\section*{Neutral composition of a random-copolymer brush}

A brush of random copolymer A-$r$-B with A volume fraction $f$ lies under a melt that contains A and B. The problems below find the tension of each melt component against the brush, the composition at which the two tensions agree, and the consequence for the orientation of lamellae in a film.

\paragraph{Premises and conventions.} All segments have the same volume $v=1/\rho_0$ and the same statistical length $b$, defined by $\langle R^2\rangle=Nb^2$ for a Gaussian chain of $N$ segments. The melt is incompressible. Contacts between A and B cost the free energy $k_{\mathrm B}T\rho_0\,\chi\,\Phi_{\mathrm A}\Phi_{\mathrm B}$ per volume, where $\Phi_{\mathrm A}$ and $\Phi_{\mathrm B}$ are the local volume fractions of all A and all B segments and $\chi>0$. Contacts between like segments cost nothing. The A fraction of the brush material is $f$ at every depth, with $0<f<1$. The stretching energy that grafting causes is taken to be the same under A and under B, so it cancels in every comparison of the two. The subscript br denotes the brush.

\subsection*{Problem 1: Effective interaction parameters}

Brush material with local volume fraction $\phi$ mixes with pure A at an interface. Find the contact energy in excess of the two separate bulk phases, and read off the effective parameter $\chi_{\mathrm{A,br}}$. Repeat this for pure B.

\paragraph{Solution.} The B segments all come from the brush, so $\Phi_{\mathrm B}=(1-f)\phi$ and $\Phi_{\mathrm A}=1-(1-f)\phi$. In units of $k_{\mathrm B}T\rho_0$ the contact energy density is
\begin{equation}
e(\phi)=\chi(1-f)\phi\,\bigl[1-(1-f)\phi\bigr].
\end{equation}
Bulk A has $e(0)=0$, and the bulk brush has $e(1)=\chi f(1-f)$. The same amounts of material kept apart have the energy density $\phi\,e(1)$. The excess is therefore
\begin{equation}
e(\phi)-\phi\,e(1)=\chi(1-f)\phi\,\bigl[1-f-(1-f)\phi\bigr]=\chi(1-f)^2\,\phi(1-\phi).
\end{equation}
This is the contact energy of two components with a single interaction parameter. Exchange of A and B replaces $1-f$ by $f$, which gives
\begin{equation}
\chi_{\mathrm{A,br}}=\chi(1-f)^2,\qquad \chi_{\mathrm{B,br}}=\chi f^2 .
\label{eq:chieff}
\end{equation}

\subsection*{Problem 2: Interfacial tension of long chains}

Two components with effective parameter $\chi_{\mathrm e}$ meet at a flat interface normal to $z$. In the long-chain limit the translational entropy per segment vanishes, and a component with volume fraction $\psi^2$ has the conformational free energy $k_{\mathrm B}T\rho_0(b^2/6)(\mathrm d\psi/\mathrm dz)^2$ per volume. Find the lowest free energy per area for a profile $\phi(z)$ that rises from 0 to 1.

\paragraph{Solution.} The two amplitudes are $\sqrt{\phi}$ and $\sqrt{1-\phi}$. Their squared derivatives are $\phi'^2/(4\phi)$ and $\phi'^2/[4(1-\phi)]$, and the sum of these is $\phi'^2/[4\phi(1-\phi)]$. With the contact energy added, the free energy per area is
\begin{equation}
\frac{\gamma[\phi]}{k_{\mathrm B}T\rho_0}=\int_{-\infty}^{\infty}\left[\frac{b^2}{24}\,\frac{\phi'^2}{\phi(1-\phi)}+\chi_{\mathrm e}\,\phi(1-\phi)\right]\mathrm dz .
\label{eq:functional}
\end{equation}
Completing the square in the integrand gives
\begin{equation}
\left[\frac{b}{\sqrt{24}}\frac{\phi'}{\sqrt{\phi(1-\phi)}}-\sqrt{\chi_{\mathrm e}\phi(1-\phi)}\right]^2+2b\sqrt{\frac{\chi_{\mathrm e}}{24}}\;\phi' .
\end{equation}
The first term is not negative. The second integrates to $2b\sqrt{\chi_{\mathrm e}/24}=b\sqrt{\chi_{\mathrm e}/6}$ for every profile with the stated end values. This value is a lower bound, and it is reached when the square vanishes everywhere:
\begin{equation}
\phi'=\frac{\sqrt{24\chi_{\mathrm e}}}{b}\,\phi(1-\phi).
\label{eq:profileode}
\end{equation}
Equation (\ref{eq:profileode}) has a solution with the required end values, given in Problem 3. The tension is thus
\begin{equation}
\gamma=k_{\mathrm B}T\rho_0\,b\,\sqrt{\frac{\chi_{\mathrm e}}{6}} .
\label{eq:tension}
\end{equation}

\subsection*{Problem 3: What makes a brush thick}

Solve Eq.~(\ref{eq:profileode}) with the interface centred at $z=0$ and the brush at $z>0$. Find the share of the interfacial free energy that lies deeper than a distance $h$ inside an infinitely thick brush.

\paragraph{Solution.} Separation of variables gives $\ln[\phi/(1-\phi)]=\sqrt{24\chi_{\mathrm e}}\,z/b$, or
\begin{equation}
\phi(z)=\frac12\left[1+\tanh\frac{z}{\xi}\right],\qquad \xi=\frac{b}{\sqrt{6\chi_{\mathrm e}}} .
\end{equation}
On this profile the two terms of Eq.~(\ref{eq:functional}) are equal, so the free energy density is proportional to $\phi(1-\phi)=\frac14\,\mathrm{sech}^2(z/\xi)$. The share beyond $h$ is
\begin{equation}
s=\frac{\int_h^\infty \mathrm{sech}^2(z/\xi)\,\mathrm dz}{\int_{-\infty}^\infty \mathrm{sech}^2(z/\xi)\,\mathrm dz}
=\frac12\left[1-\tanh\frac h\xi\right]=\frac{1}{1+e^{2h/\xi}} .
\label{eq:share}
\end{equation}
A brush of thickness $h$ is called thick here when $s\ll1$. By Eq.~(\ref{eq:chieff}) the lengths for the two contacts are
\begin{equation}
\xi_{\mathrm{A,br}}=\frac{\xi_{\mathrm{AB}}}{1-f},\qquad \xi_{\mathrm{B,br}}=\frac{\xi_{\mathrm{AB}}}{f},\qquad \xi_{\mathrm{AB}}=\frac{b}{\sqrt{6\chi}} .
\end{equation}
At $f=1/2$ both interfaces are twice as wide as the one between pure A and pure B. The thickness condition has to be met for the wider of the two contacts.

\subsection*{Problem 4: The neutral composition}

Find the tensions of A and B against a thick brush, their difference, and the composition at which the brush favours neither component.

\paragraph{Solution.} Let $\gamma_{\mathrm{AB}}=k_{\mathrm B}T\rho_0 b\sqrt{\chi/6}$ be the tension between pure A and pure B. Equation (\ref{eq:tension}) contains the square root of the effective parameter, and Eq.~(\ref{eq:chieff}) contains squares of positive numbers, so
\begin{equation}
\gamma_{\mathrm{A,br}}=(1-f)\,\gamma_{\mathrm{AB}},\qquad \gamma_{\mathrm{B,br}}=f\,\gamma_{\mathrm{AB}} .
\label{eq:two}
\end{equation}
The difference is
\begin{equation}
\gamma_{\mathrm{B,br}}-\gamma_{\mathrm{A,br}}=(2f-1)\,\gamma_{\mathrm{AB}} .
\label{eq:difference}
\end{equation}
It is linear in $f$ and has the single zero
\begin{equation}
f^{*}=\frac12 .
\end{equation}
For $f>1/2$ the difference is positive, and A has the lower tension against the brush. For $f<1/2$ it is B. Temperature enters Eq.~(\ref{eq:difference}) through the factor $\gamma_{\mathrm{AB}}$ alone. A change of temperature therefore changes the strength of the preference but leaves $f^{*}$ in place, as long as $\chi$ stays positive and the premises hold.

\subsection*{Problem 5: Preference for an orientation}

A symmetric diblock copolymer A-$b$-B forms lamellae on the brush. Its domains are much wider than the interfaces, so each block meets the brush with the tension of Eq.~(\ref{eq:two}). Line energies where domain boundaries meet the brush are left out. Compare the brush contribution to the free energy per area for standing lamellae, which expose both blocks, and lying lamellae, which expose one.

\paragraph{Solution.} Standing lamellae cover half of the brush with each block. Their contribution is
\begin{equation}
\frac{\gamma_{\mathrm{A,br}}+\gamma_{\mathrm{B,br}}}{2}=\frac{\gamma_{\mathrm{AB}}}{2},
\end{equation}
whatever the value of $f$. Lying lamellae place the block with the lower tension on the brush and contribute $\gamma_{\mathrm{AB}}\min(f,1-f)$. The difference, standing minus lying, is
\begin{equation}
\Delta_{\mathrm{br}}=\gamma_{\mathrm{AB}}\left[\frac12-\min(f,1-f)\right]=\gamma_{\mathrm{AB}}\left|f-\frac12\right| .
\label{eq:orient}
\end{equation}
This is half the magnitude of Eq.~(\ref{eq:difference}). The brush contribution thus favours lying lamellae at every composition except $f^{*}$, where it favours neither orientation. A neutral brush removes an obstacle to standing lamellae. The drive towards them has to come from another term, which the next problem supplies.

\subsection*{Problem 6: Composition window at fixed film thickness}

The film has the uniform thickness $t=\tau L_0$, where $L_0$ is the equilibrium period and $\tau\ge1/2$. Its flat top surface has the same tension $\sigma$ for both blocks. In strong segregation, lamellae of period $L$ have the free energy $2\gamma_{\mathrm{AB}}/L+\kappa L^2$ per volume, where the second term is chain stretching and $\kappa$ is fixed by the chains. Find the compositions for which standing lamellae have the lower free energy.

\paragraph{Solution.} The derivative with respect to $L$ vanishes at $L_0$ for $\kappa=\gamma_{\mathrm{AB}}/L_0^3$. With $\lambda=L/L_0$ the free energy per volume is $(\gamma_{\mathrm{AB}}/L_0)(2/\lambda+\lambda^2)$, which has the minimum $3\gamma_{\mathrm{AB}}/L_0$ at $\lambda=1$.

Standing lamellae can take the period $L_0$. Per film area they have
\begin{equation}
F_{\mathrm{stand}}=3\tau\gamma_{\mathrm{AB}}+\frac{\gamma_{\mathrm{AB}}}{2}+\sigma .
\end{equation}
Lying lamellae with $m$ internal A--B interfaces consist of $m-1$ domains of thickness $L/2$ and two outer layers of thickness $L/4$. This requires $t=mL/2$, so $\lambda_m=2\tau/m$. Their free energy is
\begin{equation}
F_{\mathrm{lie}}(m)=\tau\gamma_{\mathrm{AB}}\left(\frac{2}{\lambda_m}+\lambda_m^2\right)+\gamma_{\mathrm{AB}}\min(f,1-f)+\sigma .
\end{equation}
With Eq.~(\ref{eq:orient}), standing lamellae are lower than lying ones for every $m$ when
\begin{equation}
\left|f-\frac12\right|<w(\tau),\qquad w(\tau)=\min_{m}\;\tau\,\frac{(\lambda_m-1)^2(\lambda_m+2)}{\lambda_m},
\label{eq:window}
\end{equation}
where $\lambda^2+2/\lambda-3=(\lambda-1)^2(\lambda+2)/\lambda$ was used. The strain cost grows on either side of $\lambda=1$, so it is enough to compare the two integers $m$ next to $2\tau$.

The window is centred on $f^{*}$. Its half-width does not contain $\gamma_{\mathrm{AB}}$, because preference and strain cost both scale with this tension. When $2\tau$ is an integer, lying lamellae fit without strain and $w=0$. The two orientations then tie at $f=1/2$, and lying lamellae are lower at every other composition.

\subsection*{Problem 7: PS-$r$-PMMA under symmetric PS-$b$-PMMA}

A is styrene (S) and B is methyl methacrylate (M). The temperature is 230\,$^\circ$C, or 503.15\,K. The model system has the assumed parameters $\chi=0.04$, $b=0.7$\,nm and $v=0.15$\,nm$^3$, and an assumed brush thickness $h=15$\,nm. The film has $\tau=1.25$, and its top surface is assumed to be neutral as in Problem 6. Find the neutral styrene fraction, the tensions for $f=0.4$, 0.5, 0.6 and 0.7, and the orientation of lower free energy in each case.

\paragraph{Solution.} The neutral brush contains equal volumes of styrene and methyl methacrylate, $f^{*}=1/2$. This value follows from the premises and needs none of the assumed numbers.

The tension between the two pure components of the model is
\begin{equation}
\gamma_{\mathrm{SM}}=\frac{k_{\mathrm B}T\,b}{v}\sqrt{\frac{\chi}{6}}=2.65\ \mathrm{mJ\,m^{-2}},
\end{equation}
and the interface length is $\xi_{\mathrm{SM}}=1.43$\,nm. Among the four brushes the widest interface is that of styrene on the brush with $f=0.7$, for which $\xi=4.76$\,nm. Equation (\ref{eq:share}) then gives $s=0.18$\,\%, so the model brush is thick in the sense of Problem 3 for all four compositions.

For the window, $2\tau=2.5$ lies between $m=2$ and $m=3$. The strain costs in units of $\gamma_{\mathrm{SM}}$ are 0.203 for $m=2$ and 0.118 for $m=3$. The smaller one sets $w=0.118$, and standing lamellae have the lower free energy for
\begin{equation}
0.382<f<0.618.
\end{equation}
Equations (\ref{eq:two}), (\ref{eq:difference}) and (\ref{eq:window}) give the following table, with tensions in mJ\,m$^{-2}$.

\begin{center}
\begin{tabular}{ccccl}
\hline
$f$ & $\gamma_{\mathrm{S,br}}$ & $\gamma_{\mathrm{M,br}}$ & $\gamma_{\mathrm{M,br}}-\gamma_{\mathrm{S,br}}$ & lower orientation\\
\hline
0.4 & 1.59 & 1.06 & $-0.53$ & standing\\
0.5 & 1.32 & 1.32 & $0$ & standing\\
0.6 & 1.06 & 1.59 & $0.53$ & standing\\
0.7 & 0.79 & 1.85 & $1.06$ & lying, S on brush\\
\hline
\end{tabular}
\end{center}

In the last case the lying film has $m=3$ internal interfaces. Since this number is odd, the layer at the top surface is methyl methacrylate. At the chosen thickness the model brush may miss the neutral styrene fraction by up to $w$ in either direction before lying lamellae become lower in free energy.

The level line of the standing lamellae is the lowest of the three only between its crossings with the two sloping lines, at $f=0.382$ and $f=0.618$. Plotted against the styrene fraction are the free energies per film area at $\tau=1.25$, less the common part $3\tau\gamma_{\mathrm{SM}}+\sigma$ and in units of $\gamma_{\mathrm{SM}}$, with $m=3$ for the lying lamellae. Below the window the lying film with methyl methacrylate on the brush is lowest, and above it the one with styrene on the brush.

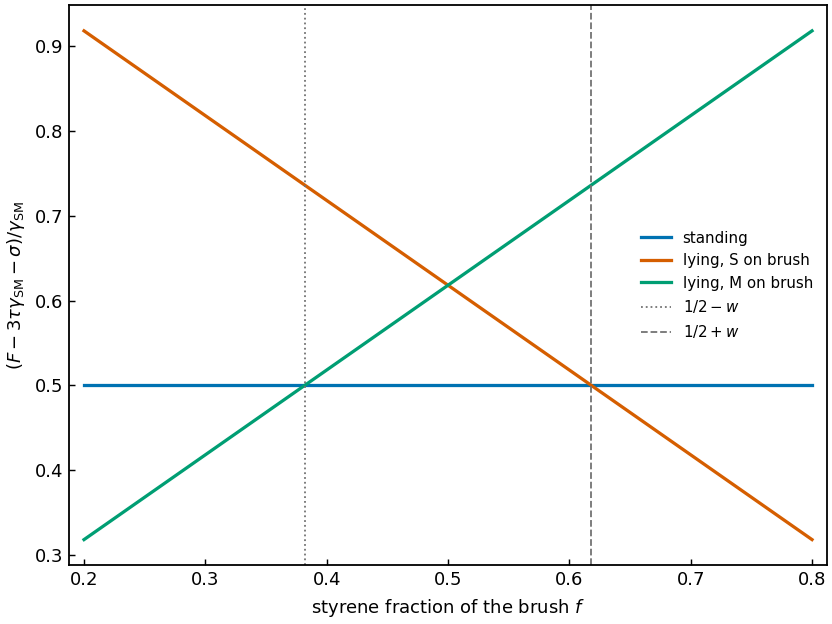

